Dear colleague,

In the third-order signal radiated along $\mathbf k_1+\mathbf k_2-\mathbf k_3$, two excitons that do not interact contribute nothing. Two pathways produce light in this direction, and they cancel. An interaction shift $D$ of the doubly excited state spoils the cancellation, and for $D$ small against the linewidth the signal is linear in $D$, with a derivative line shape along the emission frequency. Below are two derivations, one through states and pathways, the other through a commutator.

\section*{Model and conventions}

Take a model two-dimensional semiconductor channel with two localized excitons, $a$ and $b$. Each site is either empty or holds one exciton. The states are $|g\rangle$ (both empty), $|a\rangle$, $|b\rangle$ and $|f\rangle$ (both filled). Let $\sigma_j$ remove exciton $j$, and let $n_j=\sigma_j^\dagger\sigma_j$. All frequencies are angular. The Hamiltonian is
\begin{equation}
H/\hbar=\omega_a n_a+\omega_b n_b+D\,n_a n_b ,
\end{equation}
so $D$ may have either sign. With real relative dipoles $m_j$, the lowering part of the dipole operator is $V=m_a\sigma_a+m_b\sigma_b$. Each site suffers its own pure dephasing, and the density matrix obeys
\begin{equation}
\dot\rho=\mathcal L\rho=-\frac{i}{\hbar}[H,\rho]+\sum_j\gamma_j\left(2n_j\rho n_j-n_j^2\rho-\rho n_j^2\right).
\end{equation}
A coherence of site $j$ alone therefore evolves with the factor
\begin{equation}
g_j(t)=e^{-(i\omega_j+\gamma_j)t}.
\end{equation}

The pulses are weak and impulsive, and they act in the rotating-wave approximation. Pulse $p$, of small area $\theta_p$, applies the unitary operator $\exp[i\theta_p(V^\dagger e^{i\mathbf k_p\cdot\mathbf r}+Ve^{-i\mathbf k_p\cdot\mathbf r})]$. The pulses arrive in the order 1, 2, 3, with delays $t_1$ and $t_2$, and emission is recorded at the time $t_3$ after the last one. Each pulse contributes a factor $i\theta_p$ and a commutator. Collecting the phase $\mathbf k_1+\mathbf k_2-\mathbf k_3$ gives the dipole amplitude $-i\theta_1\theta_2\theta_3R$, where
\begin{equation}
R=\mathrm{Tr}\left\{V e^{\mathcal Lt_3}\left[V,\,e^{\mathcal Lt_2}\left[V^\dagger,\,e^{\mathcal Lt_1}[V^\dagger,\rho_0]\right]\right]\right\},\qquad \rho_0=|g\rangle\langle g| .
\end{equation}
The spectrum at fixed $t_1$ is
\begin{equation}
S(\omega_2,\omega_3)=\int_0^\infty\!dt_2\int_0^\infty\!dt_3\;e^{i\omega_2t_2+i\omega_3t_3}R .
\end{equation}
Three abbreviations shorten what follows:
\begin{equation}
\begin{aligned}
A&=m_a^2m_b^2\,[g_a(t_1)+g_b(t_1)],\\
W&=\omega_2-\omega_a-\omega_b+i(\gamma_a+\gamma_b),\\
z_j&=\omega_3-\omega_j+i\gamma_j .
\end{aligned}
\end{equation}
The result to be derived is
\begin{equation}
S=\frac{A\,D}{W-D}\sum_{j=a,b}\frac{1}{z_j(z_j-D)} .
\end{equation}
It vanishes at $D=0$ for every $\omega_2$ and $\omega_3$, even when $\omega_a\neq\omega_b$.

\section*{First derivation: two pathways}

\textbf{Pulses 1 and 2.} Since $\langle g|V^\dagger=0$, both of these pulses act on the ket. The first creates $m_a|a\rangle\langle g|+m_b|b\rangle\langle g|$. During $t_1$ these terms acquire $g_a(t_1)$ and $g_b(t_1)$. The second pulse fills the other site, which leaves
\begin{equation}
m_am_b\,[g_a(t_1)+g_b(t_1)]\;|f\rangle\langle g| .
\end{equation}
During $t_2$ this double-quantum coherence oscillates at $\omega_a+\omega_b+D$ and decays at $\gamma_a+\gamma_b$.

\textbf{Pulse 3.} The commutator with $V$ now has two terms:
\begin{equation}
\begin{aligned}
[V,|f\rangle\langle g|]={}&m_b|a\rangle\langle g|+m_a|b\rangle\langle g|\\
&-m_a|f\rangle\langle a|-m_b|f\rangle\langle b| .
\end{aligned}
\end{equation}
In the first line the ket has stepped down. In the second line the bra has stepped up, and the minus sign comes from the commutator.

\textbf{Emission.} Consider the light emitted by site $b$. The term $m_a|b\rangle\langle g|$ radiates with dipole $m_b$ at $\omega_b$. The term $-m_a|f\rangle\langle a|$ also radiates with dipole $m_b$, at the frequency
\begin{equation}
\omega_f-\omega_a=(\omega_a+\omega_b+D)-\omega_a=\omega_b+D .
\end{equation}
Both coherences decay at $\gamma_b$, because site $a$ has the same occupation in ket and bra. The partners thus pass through different singly excited states, $b$ in one pathway and $a$ in the other. Exchanging $a$ and $b$ gives the light from site $a$.

\textbf{Transform.} A damped oscillation transforms as
\begin{equation}
\int_0^\infty e^{i\omega t}e^{-(i\omega_0+\gamma)t}\,dt=\frac{i}{\omega-\omega_0+i\gamma}.
\end{equation}
The two time integrals supply $i^2=-1$, so
\begin{equation}
S=-\frac{A}{W-D}\sum_j\left[\frac1{z_j}-\frac1{z_j-D}\right].
\end{equation}
The bracket equals $-D/[z_j(z_j-D)]$, which gives the stated result.

\textbf{Small shift.} Replace $z_j-D$ by $z_j$ in the denominator. The exact term divided by its replacement is $z_j/(z_j-D)$, and
\begin{equation}
\left|\frac{z_j}{z_j-D}-1\right|=\frac{|D|}{|z_j-D|}\le\frac{|D|}{\gamma_j}.
\end{equation}
In the same way, replacing $W-D$ by $W$ changes that factor by a relative amount of at most $|D|/(\gamma_a+\gamma_b)$. For $|D|\ll\gamma_a,\gamma_b$ the signal is therefore
\begin{equation}
S\simeq\frac{AD}{W}\sum_j\frac1{z_j^2}
=-\frac{AD}{W}\sum_j\frac{\partial}{\partial\omega_3}\frac1{z_j}.
\end{equation}

\textbf{Harmonic ladder.} Now let a single bosonic mode $B$, with $n=B^\dagger B$, replace the two sites. Its Hamiltonian is $\hbar\omega n+\tfrac12\hbar D\,n(n-1)$, its dipole operator is $V=mB$, and its dephasing term is the one above with this $n$ and a single rate $\gamma$. Write $g(t)=e^{-(i\omega+\gamma)t}$. A coherence $|k\rangle\langle l|$ then decays at $\gamma(k-l)^2$. The first two pulses create $\sqrt2\,m^2g(t_1)|2\rangle\langle0|$. Each of the two remaining pathways contributes a further dipole product $\sqrt2\,m^2$. The emission frequencies are $\omega$ and $\omega+D$, both with width $\gamma$, and the signs are opposite. Hence
\begin{equation}
R=2m^4g(t_1)\,e^{-[i(2\omega+D)+4\gamma]t_2}\,(1-e^{-iDt_3})\,g(t_3),
\end{equation}
which vanishes for the harmonic ladder, $D=0$. For small $D$ its $t_3$ transform has the same derivative shape.

\section*{Second derivation: one commutator}

This route lets the detected operator evolve backwards. Let $\mathcal L^\dagger$ be the adjoint generator, defined by $\mathrm{Tr}(X\mathcal LY)=\mathrm{Tr}[(\mathcal L^\dagger X)Y]$, and let $V(t)=e^{\mathcal L^\dagger t}V$. From $\mathrm{Tr}(P[Q,X])=\mathrm{Tr}([P,Q]X)$ it follows that
\begin{equation}
R=\mathrm{Tr}\left\{[V(t_3),V]\;e^{\mathcal Lt_2}\left[V^\dagger,e^{\mathcal Lt_1}[V^\dagger,\rho_0]\right]\right\}.
\end{equation}
The signal thus asks whether the dipole at a later time commutes with the dipole at the third pulse.

\textbf{Evolution of the dipole.} For site $b$ the adjoint equation reads
\begin{equation}
\dot\sigma_b=-(i\omega_b+\gamma_b+iDn_a)\,\sigma_b ,
\end{equation}
and $n_a$ is conserved. Its solution is $\sigma_b(t)=g_b(t)e^{-iDtn_a}\sigma_b$, and site $a$ follows by exchange of labels. At $D=0$ we have $V(t)=m_ag_a(t)\sigma_a+m_bg_b(t)\sigma_b$. All lowering operators commute with one another, so $[V(t_3),V]=0$ and the signal vanishes.

\textbf{The commutator at finite $D$.} Lowering operators satisfy $e^{-iDtn_a}\sigma_a=\sigma_a$ and $\sigma_ae^{-iDtn_a}=e^{-iDt}\sigma_a$. Together with $\sigma_b^2=0$ this gives
\begin{equation}
[\sigma_b(t),V]=m_a\,g_b(t)\,(1-e^{-iDt})\,\sigma_a\sigma_b .
\end{equation}
Adding the contribution of site $a$,
\begin{equation}
[V(t_3),V]=m_am_b\,(1-e^{-iDt_3})\,[g_a(t_3)+g_b(t_3)]\,\sigma_a\sigma_b .
\end{equation}

\textbf{The earlier delays.} Under $\mathcal L^\dagger$ the pair operator $\sigma_a\sigma_b$ keeps its form during $t_2$ and gains the factor $e^{-[i(\omega_a+\omega_b+D)+\gamma_a+\gamma_b]t_2}$. Moving the second pulse over by the same trace identity requires
\begin{equation}
[\sigma_a\sigma_b,V^\dagger]=m_a(1-2n_a)\sigma_b+m_b(1-2n_b)\sigma_a .
\end{equation}
Its trace with $m_ag_a(t_1)|a\rangle\langle g|+m_bg_b(t_1)|b\rangle\langle g|$ is $m_am_b[g_a(t_1)+g_b(t_1)]$. Therefore
\begin{equation}
\begin{aligned}
R={}&A\,e^{-[i(\omega_a+\omega_b+D)+\gamma_a+\gamma_b]t_2}\\
&\times(1-e^{-iDt_3})\,[g_a(t_3)+g_b(t_3)] .
\end{aligned}
\end{equation}
The $t_2$ integral is $i/(W-D)$. The $t_3$ integral of the term for site $j$ is $-iD/[z_j(z_j-D)]$. Their product is the stated spectrum.

\textbf{Small shift, in time.} Write $1-e^{-iDt}=iDt+r(t)$, with $|r(t)|\le D^2t^2/2$. The remainder contributes at most $D^2/\gamma_j^3$ to the $t_3$ integral, while the linear term peaks at $|D|/\gamma_j^2$. Their ratio is at most $|D|/\gamma_j$. A factor $t_3$ in time is the operation $-i\,\partial/\partial\omega_3$ in frequency, hence
\begin{equation}
\int_0^\infty iDt\,g_j(t)\,e^{i\omega_3t}\,dt=iD\,\frac{\partial}{\partial\omega_3}\frac1{z_j}.
\end{equation}
The derivative line shape is the transform of a signal that starts from zero and grows linearly before dephasing removes it. To leading order $D$ drops out of the $t_2$ factor, and the linear formula found above returns.

\textbf{Harmonic ladder.} Here $B(t)=g(t)e^{-iDnt}B$, and $Bn=(n+1)B$ leads to
\begin{equation}
[B(t),B]=g(t)\left(e^{-iDnt}-e^{-iD(n+1)t}\right)B^2 .
\end{equation}
At $D=0$ this is zero. Between $\langle0|$ and $|2\rangle$ it equals $\sqrt2\,g(t)(1-e^{-iDt})$. The state before pulse 3 is $\sqrt2\,m^2g(t_1)e^{-[i(2\omega+D)+4\gamma]t_2}|2\rangle\langle0|$, so the ladder formula of the first derivation follows.

\section*{What to look for in your data}

Let both sites have the same frequency $\omega$ and width $\gamma$, with assumed model values $\hbar\gamma=$ 0.5 meV and $\hbar D=$ 0.05 meV. Put $x=\omega_3-\omega$ and $u=x-D/2$. Then
\begin{equation}
|z|^2|z-D|^2=u^4+2u^2\left(\gamma^2-\tfrac{D^2}{4}\right)+\left(\gamma^2+\tfrac{D^2}{4}\right)^2 .
\end{equation}
For $|D|\le2\gamma$ the minimum lies at $u=0$. At fixed $\omega_2$, the peak modulus of the signal divided by that of one pathway alone is therefore
\begin{equation}
\frac{|D|\,\gamma}{\gamma^2+D^2/4}.
\end{equation}
For the model values this fraction is 0.09975, and the linear formula gives 0.1000.

In time, the modulus of the signal is proportional to $|\sin(Dt_3/2)|\,e^{-\gamma t_3}$. Setting the derivative to zero gives the first maximum at
\begin{equation}
t_3=\frac{2}{|D|}\arctan\frac{|D|}{2\gamma},
\end{equation}
which is 1.32 ps here. A single pathway would instead be strongest at $t_3=0$.

In the linear regime, set the detection phase so that the signal at fixed $\omega_2$ is $1/z^2$ times a real factor proportional to $D$. Its imaginary part is proportional to $-2x\gamma/(x^2+\gamma^2)^2$, with extrema at $x=\pm\gamma/\sqrt3$. Their separation is 0.577 meV in the model and does not contain $D$. The separation thus gives the width, the height scales with $D$, and a reversed sign of $D$ reverses the signal.

Two lobes of opposite sign shrink when $D$ is halved and exchange their signs when $D$ does, while their extrema stay close to the marked positions $x=\pm\gamma/\sqrt3$. The curves show the imaginary part of $\gamma D/[z(z-D)]$, the emission factor of the full spectrum relative to the peak modulus of one pathway, with $\hbar\gamma=$ 0.5 meV held fixed.

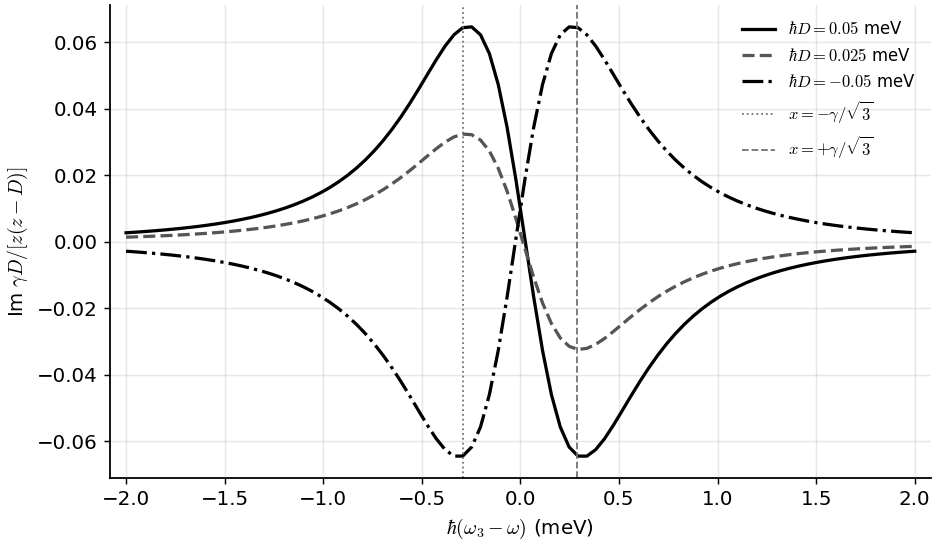

\section*{What each route assumes}

Both derivations of the full spectrum use weak impulsive pulses in the rotating-wave approximation, an initially empty system, memoryless local pure dephasing, and an interaction that shifts $|f\rangle$ but leaves dipoles and widths unchanged.

\textbf{The pathway route} needs the list of states and the equality of partner widths. Suppose the interaction broadens $|f\rangle\langle a|$ from $\gamma_b$ to $\gamma_b+\eta$ while $D=0$. The bracket for site $b$ becomes
\begin{equation}
\frac1{z_b}-\frac1{z_b+i\eta}=\frac{i\eta}{z_b(z_b+i\eta)},
\end{equation}
which is not zero. A signal can thus come from induced broadening without any shift.

\textbf{The commutator route} needs less for the cancellation itself: each lowering operator must evolve into a multiple of itself. It then holds for any number of independent sites and any initial state, since $[V(t_3),V]=0$ as an operator. It also survives local population decay at rates $\Gamma_j$, which adds $\Gamma_j/2$ to $\gamma_j$ and leaves the form of $\sigma_j(t)$ intact at $D=0$.

Population decay does change the line shape at finite $D$. Let $\gamma_b$ now include $\Gamma_b/2$, and let $c$ and $d$ be the amplitudes of $|f\rangle\langle a|$ and $|b\rangle\langle g|$. Loss of exciton $a$ turns the first into the second:
\begin{equation}
\begin{aligned}
\dot c&=-(i\omega_b+\gamma_b+iD+\Gamma_a)\,c,\\
\dot d&=-(i\omega_b+\gamma_b)\,d+\Gamma_a c .
\end{aligned}
\end{equation}
Both radiate with dipole $m_b$, so the sum $c+d$ is what you detect. It starts at zero and is driven by $-iDc$ alone. In the spectrum, $1/[z_b(z_b-D)]$ becomes $1/[z_b(z_b-D+i\Gamma_a)]$. The cancellation at $D=0$ is untouched, but the pure derivative shape requires $\Gamma_a\ll\gamma_b$ as well as $|D|\ll\gamma_b$, and the same with $a$ and $b$ exchanged.

Yours sincerely,

Your theory partner